# Eckhaus limit on stretching weakly segregated lamellae

**Model and conventions.** The field $\psi(x,y,t)$ is the local composition of a symmetric diblock copolymer measured from its mean, so its average is zero. The $x$ axis is normal to the lamellae and $y$ runs along them. With the mobility absorbed into the unit of time, the Ohta-Kawasaki equation reads

$$\partial_t\psi=\nabla^2\left(-a\psi+u\psi^3-\kappa\nabla^2\psi\right)-B\psi ,$$

with $a,u,\kappa,B>0$. Thermal noise is left out. Results hold to leading order in the small distance $e>0$ from the ordering point, defined in Problem 1, at fixed $a$, $u$ and $\kappa$. "c.c." denotes the complex conjugate.

## Problem 1: The preferred period

Find the growth rate of a weak composition wave of wave number $q$. Locate its maximum and expand about it.

### Solution

For $\psi\propto e^{iqx+\sigma t}$ the cubic term drops out at first order, and each $\nabla^2$ gives $-q^2$:

$$\sigma(q)=aq^2-\kappa q^4-B .$$

Completing the square in $q^2$ gives

$$\sigma(q)=e-\kappa\left(q^2-q_0^2\right)^2,\qquad q_0^2=\frac{a}{2\kappa},\qquad e=\frac{a^2}{4\kappa}-B .$$

The maximum is $e$, at $q=q_0$. The uniform state is unstable for $e>0$, and the preferred period is $L_0=2\pi/q_0$.

Put $q=q_0+Q$. Then $q^2-q_0^2=2q_0Q+Q^2$, and to second order in $Q$

$$\sigma(q_0+Q)=e-DQ^2,\qquad D=4\kappa q_0^2=2a .$$

## Problem 2: The amplitude equation

Write $\psi=A(x,t)\,e^{iq_0x}+\text{c.c.}$ for a pattern uniform along $y$. Derive the equation for the slowly varying complex amplitude $A$.

### Solution

Take $A$ of order $e^{1/2}$, let each $x$ derivative of $A$ add a factor $e^{1/2}$, and let each time derivative add a factor $e$. The terms that balance are then of order $e^{3/2}$.

*Linear part.* A component $A\propto e^{iQx}$ grows at $e-DQ^2$. Since $\partial_x^2$ gives $-Q^2$, the linear terms are $eA+D\,\partial_x^2A$.

*Cubic part.* Expanding the cube gives

$$\psi^3=3|A|^2A\,e^{iq_0x}+A^3e^{3iq_0x}+\text{c.c.}$$

The outer Laplacian multiplies the first term by $-q_0^2$ at leading order, which contributes $-3uq_0^2|A|^2A$.

*Third harmonic.* Its linear rate is $\sigma(3q_0)=e-64\kappa q_0^4$, which stays finite and negative as $e\to0$. The harmonic therefore has an amplitude of order $e^{3/2}$. Its feedback on $A$ contains two further factors of $A$ and is of order $e^{5/2}$, beyond the order kept.

Hence

$$\partial_tA=eA+D\,\partial_x^2A-g|A|^2A,\qquad g=3uq_0^2 .$$

## Problem 3: Stretched lamellae as steady states

Find the steady lamellae of wave number $q_0+Q$ and the range of $Q$ in which they exist.

### Solution

Insert $A=Re^{iQx}$ with constant $R>0$. The amplitude equation gives

$$gR^2=e-DQ^2 .$$

Define $s=DQ^2$ and $m=e-s=gR^2$. A nonzero amplitude requires $m>0$, that is, $s<e$.

The period is $P=2\pi/(q_0+Q)$. Stretching, $P>L_0$, means $Q<0$. Existence does not yet settle stability, which is the next question.

## Problem 4: Stability against longitudinal modulation

Perturb the steady state by a small modulation along $x$. Find the condition under which every such modulation of nonzero wave number decays at a rate proportional to the square of that wave number as it tends to zero. Find also the fastest growth rate when stability is lost.

### Solution

**Linearisation.** Let $A=e^{iQx}(R+\rho+i\theta)$ with small real $\rho$ and $\theta$. Here $\rho$ changes the amplitude, and $\theta/R$ shifts the phase. The derivative term acts as

$$\partial_x^2\left(we^{iQx}\right)=e^{iQx}\left(w''+2iQw'-Q^2w\right),\qquad w=\rho+i\theta .$$

The first-order change of $g|A|^2A$ is $e^{iQx}(3m\rho+im\theta)$. Separating real and imaginary parts gives

$$\partial_t\rho=-2m\rho+D\rho''-2DQ\,\theta',\qquad
\partial_t\theta=D\theta''+2DQ\,\rho' .$$

**Modes.** Set $\rho=\hat\rho\cos Kx$ and $\theta=\hat\theta\sin Kx$. The coefficients obey

$$\frac{d}{dt}\begin{pmatrix}\hat\rho\\ \hat\theta\end{pmatrix}=
\begin{pmatrix}-2m-DK^2&-2DQK\\-2DQK&-DK^2\end{pmatrix}
\begin{pmatrix}\hat\rho\\ \hat\theta\end{pmatrix}.$$

With $z=DK^2$, the larger eigenvalue is

$$\Lambda(z)=-(m+z)+\sqrt{m^2+4sz} .$$

**Stability limit.** The trace of the matrix is negative, so growth requires a negative determinant. The determinant is

$$z(2m+z)-4sz=z\left[z-2(3s-e)\right].$$

A growing band $0<z<2(3s-e)$ exists if and only if $3s>e$. For small $K$ the expansion of $\Lambda$ gives

$$\Lambda=-D\,\frac{e-3s}{e-s}\,K^2+O(K^4).$$

The factor in front of $-K^2$ is the phase diffusion coefficient. It is positive precisely when

$$\boxed{\,4\kappa q_0^2Q^2<\frac e3\,}$$

This is the Eckhaus limit. At equality the phase diffusion coefficient vanishes; above it, long modulations grow.

The result concerns small disturbances. A completed phase slip, which changes the number of periods, requires $A$ to vanish at some point. That event lies outside equations linearised about $R>0$.

**Fastest growth.** For $e/3<s<e$, the condition $d\Lambda/dz=0$ gives $\sqrt{m^2+4sz}=2s$. Hence

$$z_*=\frac{4s^2-m^2}{4s},\qquad
\Lambda_*=2s-m-z_*=\frac{(2s-m)^2}{4s}=\frac{(3s-e)^2}{4s} .$$

## Problem 5: What must hold the stretched lines straight?

Test stretched lamellae, $Q<0$, against a phase modulation along $y$.

### Solution

Let $A=Re^{iQx}(1+i\varphi\cos K_yy)$ with small real $\varphi(t)$. To first order $|A|^2=R^2$, so the cubic term contributes the rate $-gR^2=-(e-DQ^2)$.

The sidebands have squared wave number $(q_0+Q)^2+K_y^2$. With $K_y^2$ of the same order as $q_0|Q|$, their linear rate at leading order is $e-\kappa(2q_0Q+K_y^2)^2$. Adding the two contributions gives

$$\frac{\dot\varphi}{\varphi}=-\kappa\left[(2q_0Q+K_y^2)^2-4q_0^2Q^2\right]
=\kappa K_y^2\left(4q_0|Q|-K_y^2\right).$$

This is positive for $0<K_y^2<4q_0|Q|$. Its maximum is $4\kappa q_0^2Q^2=s$, at $K_y^2=2q_0|Q|$.

Stretched lamellae that are free to bend are therefore unstable for every small $Q<0$, even inside the Eckhaus limit. That limit decides the stability of a stretched pattern when its lines are held uniform along $y$.

## Problem 6: Guides with a period above $L_0$

A model film stands for weakly segregated, symmetric PS-b-PMMA on line guides. Its preferred period is assumed to be $L_0=$ 28 nm, and its reduced distance from ordering is assumed to be

$$\varepsilon=\frac{e}{a^2/(4\kappa)}=1-\frac{4\kappa B}{a^2},\qquad \varepsilon=\text{0.03} .$$

The guides prepare lamellae with one period per guide period $P$ and hold the lines uniform along $y$. In the model they exert no pinning force along $x$, and the patterned region is long enough to admit the modulations found below.

Find the largest guide period within the Eckhaus limit. Then judge guides of 29 nm and 30 nm.

### Solution

**The limit as a period.** Since $q_0+Q=2\pi/P$, we have $Q/q_0=L_0/P-1$. From $\kappa q_0^4=a^2/(4\kappa)$ it follows that

$$\frac se=\frac{4\kappa q_0^2Q^2}{e}=\frac4\varepsilon\left(1-\frac{L_0}{P}\right)^2 .$$

Setting $s/e=1/3$ on the stretched side gives

$$P_{\max}=\frac{L_0}{1-\sqrt{\varepsilon/12}} .$$

For the model film $P_{\max}=$ 29.47 nm, a stretch of 5.26 percent. Steady lamellae exist up to the larger period $L_0/(1-\sqrt{\varepsilon/4})=$ 30.65 nm, where $s=e$.

Both limits rise from $L_0$ as $\varepsilon$ grows, and between them lie steady lamellae that are unstable to longitudinal modulation. The guide at 29 nm falls below the Eckhaus limit, and the guide at 30 nm falls between the two limits. The plot shows the limiting guide periods against $\varepsilon$ for fixed $L_0=$ 28 nm, with the two guides marked at $\varepsilon=$ 0.03.

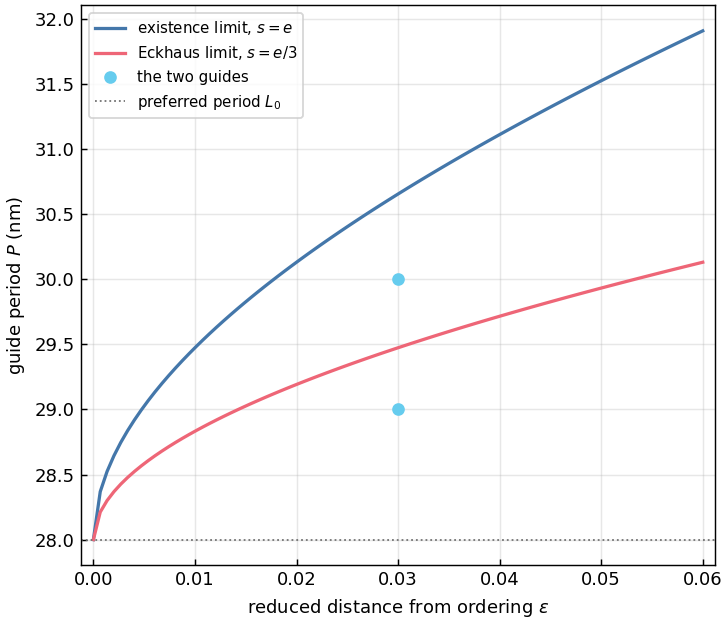

**The two guides.**

| Guide period (nm) | $s/e$ | Longitudinal verdict |
|---|---|---|
| 29 | 0.159 | stable, since $s/e<1/3$ |
| 30 | 0.593 | unstable, since $1/3<s/e<1$ |

**The unstable guide.** At 30 nm the fastest modulation grows at $\Lambda_*=$ 0.255 $e$. Its wavelength follows from $z_*=DK_*^2$ and $Dq_0^2=4e/\varepsilon$:

$$\frac{2\pi}{K_*}=\frac{L_0}{\sqrt{\varepsilon z_*/(4e)}} .$$

This equals 447 nm, or 14.9 guide periods. The lamellae exist as a steady state at this guide period, but they do not resist small longitudinal modulation.

**The stable guide.** At 29 nm longitudinal modulations decay. If the guides did not hold the lines straight, Problem 5 would give a fastest undulation along $y$ with wavelength

$$\frac{2\pi}{K_y}=\frac{L_0}{\sqrt{2(1-L_0/P)}} ,$$

which is 107 nm, growing at 0.159 $e$. The stable verdict at 29 nm thus rests on the guides suppressing this bending.

**Answer.** Under the stated premises, the model film accepts guide periods from $L_0$ up to, but not including, 29.47 nm. The guide at 29 nm lies inside the Eckhaus limit, and the guide at 30 nm lies outside it.